# Parallel leaks and the curvature of the retention Arrhenius plot

## Premises

A DRAM storage node of capacitance $C$ fails after losing a voltage $\delta V$, that is, a charge $Q=C\,\delta V$. It drains through $N\ge2$ parallel paths, each current constant during the discharge:

$$I_i=A_ie^{-\beta E_i},\qquad \beta=\frac1{kT},\qquad A_i>0,\qquad E_1>\dots>E_N\ge0 .$$

Here $k$ is Boltzmann's constant; $Q$, $A_i$ and $E_i$ are independent of the temperature $T$. With $I=\sum_iI_i$, define the retention time and apparent activation energy:

$$t_r=\frac QI,\qquad E_a=\frac{d\ln t_r}{d\beta}=-\frac{d\ln I}{d\beta}.$$

## Mean and variance

Let $w_i=I_i/I$. From $dI_i/d\beta=-E_iI_i$,

$$E_a=\sum_iw_iE_i,\qquad \frac{dw_i}{d\beta}=-(E_i-E_a)\,w_i .$$

Multiply the second relation by $E_i$ and sum:

$$\frac{dE_a}{d\beta}=-\sigma^2,\qquad \frac{dE_a}{dT}=\frac{\sigma^2}{kT^2},\qquad \sigma^2=\sum_iw_i(E_i-E_a)^2>0 .$$

So $\ln I$ is convex in $1/T$, $\ln t_r$ is concave, and $E_a$ rises on heating.

## Temperature limits

**Hot**, $\beta(E_1-E_N)\ll1$. The weights tend to $A_i/\sum_jA_j$. With the mean $\bar E_A$ and variance $\sigma_A^2$ for these weights,

$$E_a=\bar E_A-\beta\sigma_A^2+O(\beta^2).$$

The limit lies below $E_1$.

**Cold**, $\beta\to\infty$. The ratios $r_i=I_i/I_N=(A_i/A_N)e^{-\beta(E_i-E_N)}$ vanish for $i<N$, with $r_{N-1}$ the slowest. To first order in it,

$$E_a\simeq E_N+(E_{N-1}-E_N)\,r_{N-1},\qquad t_r\simeq\frac Q{A_N}e^{\beta E_N}(1-r_{N-1}).$$

The most weakly activated leak takes over, however small its prefactor. If $\beta E_N\ll1$ while it dominates, retention has a plateau, $t_r\simeq(Q/A_N)(1+\beta E_N)$. For $E_N>0$ exponential growth resumes below $T\sim E_N/k$.

## Two paths: dimensional analysis

Take a high barrier $E_h$ and a low barrier $E_l$. The seven quantities $t_r,Q,A_h,A_l,E_h,E_l,\beta$ contain three dimensions: charge, time and energy. Four groups remain:

$$\frac{t_rA_l}{Q},\qquad \beta E_l,\qquad \beta\Delta,\qquad \Lambda=\ln\frac{A_h}{A_l},$$

where $\Delta=E_h-E_l$. The last two enter through $x=\ln(I_l/I_h)=\beta\Delta-\Lambda$:

$$\frac{t_rA_l}{Q}=\frac{e^{\beta E_l}}{1+e^{-x}},\qquad \frac{E_a-E_l}{\Delta}=\frac1{1+e^x},\qquad \sigma^2=\frac{\Delta^2}{4\cosh^2(x/2)} .$$

All pairs share one scaled curve for $E_a$. The charge $Q$ scales $t_r$ and leaves $E_a$ unchanged.

Expand in $e^{-x}$, in $x$ (using $I=2\sqrt{I_hI_l}\cosh(x/2)$), and in $e^x$:

| Regime | $t_r$ | $E_a$ |
|---|---|---|
| $x\gg1$ | $(Q/I_l)(1-e^{-x})$ | $E_l+\Delta e^{-x}$ |
| $\lvert x\rvert\ll1$ | $Q(1-x^2/8)/(2\sqrt{I_hI_l})$ | $(E_h+E_l)/2-\Delta x/4$ |
| $x\ll-1$ | $(Q/I_h)(1-e^{x})$ | $E_h-\Delta e^{x}$ |

## Crossover

The currents are equal, and $\sigma^2$ peaks at $\Delta^2/4$, when $x=0$:

$$kT_\times=\frac{\Delta}{\Lambda},\qquad \frac{d\ln T_\times}{d\Lambda}=-\frac1\Lambda .$$

Since $x>-\Lambda$, a crossover requires $\Lambda>0$; otherwise the low barrier carries the larger current at every temperature.

The ratio $I_h/I_l$ equals 9 at $T_+$ and 1/9 at $T_-$. For $\lambda=(\ln9)/\Lambda$ between 0 and 1,

$$T_\pm=\frac{T_\times}{1\mp\lambda},\qquad \frac{T_+-T_-}{T_\times}=\frac{2\lambda}{1-\lambda^2}=2\lambda+2\lambda^3+\dots$$

Large $\Lambda$ gives a sharp knee. As $\Lambda$ falls to $\ln9$, $T_+$ diverges. The relative width is independent of $\Delta$.

## Arrhenius extrapolation

For any $N$, the tangent at $\beta_0$ predicts $t_{\rm tan}=t_r(\beta_0)\,e^{E_a(\beta_0)(\beta-\beta_0)}$. Taylor's theorem with integral remainder gives

$$\ln\frac{t_{\rm tan}}{t_r}=\int_{\beta_0}^{\beta}(\beta-\beta')\,\sigma^2(\beta')\,d\beta'\ge0 .$$

The tangent overestimates retention on both sides of $\beta_0$. For a small step this logarithm is $\sigma^2(\beta_0)(\beta-\beta_0)^2/2$ to leading order. For deep cooling, $I\to I_N$ and it approaches

$$[E_a(\beta_0)-E_N](\beta-\beta_0)+\ln w_N(\beta_0).$$

## A cryogenic model cell

All cell parameters are assumed: $C$ = 10 fF, $\delta V$ = 0.3 V, and three paths with barriers 1.1, 0.6 and 0.05 eV. Their assumed currents at $T_0$ = 300 K are 0.01, 0.1 and 0.001 fA, which fixes $A_i=I_i(T_0)e^{E_i/kT_0}$.

| Pair | $\Lambda$ | $T_\times$ (K) | $T_-$ (K) | $T_+$ (K) |
|---|---|---|---|---|
| 1, 2 | 17.0 | 341 | 302 | 391 |
| 2, 3 | 25.9 | 247 | 227 | 269 |

Path 1 carries the largest current above the upper crossover, path 2 between the two, and path 3 below the lower. The full three-path sums give:

| $T$ (K) | $t_r$ (s) | $E_a$ (eV) | $w_3$ |
|---|---|---|---|
| 360 | 0.179 | 0.958 | 8.21 × 10⁻⁵ |
| 300 | 27.0 | 0.640 | 0.00901 |
| 250 | 1820 | 0.374 | 0.413 |
| 200 | 7870 | 0.0513 | 0.998 |
| 77 | 8.12 × 10⁵ | 0.0500 | 1 |

- At 200 K the leading cold correction gives $E_a-E_3$ = 1.320 meV; the full sum gives 1.317 meV.
- $E_3/k$ = 580 K exceeds the lower crossover temperature, so this cell has no plateau.
- The tangent at 300 K overestimates retention at 77 K by a factor of 4.6 × 10²⁶.
- Dividing $A_3$ by 10 adds $\ln10$ to $\Lambda$ and moves the lower crossover to 226 K. Retention grows by a factor of 1.008 at 300 K and 10 at 77 K: cryogenic retention is set by a path that carries 0.90 % of the current at 300 K.

The retention time bends over at the two crossovers, 341 K and 247 K, and on cooling joins the shallow line $Q/I_3$ of the most weakly activated leak. The Arrhenius plot shows $t_r$ against $\beta$ for the model cell, with $Q$, $A_i$ and $E_i$ fixed at the values above. The tangent at $T_0$ = 300 K lies above the full curve on both sides and departs from it rapidly below the lower crossover temperature.

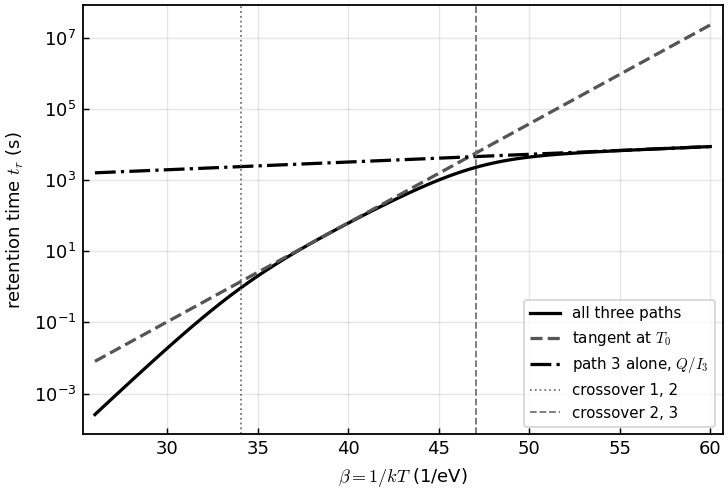

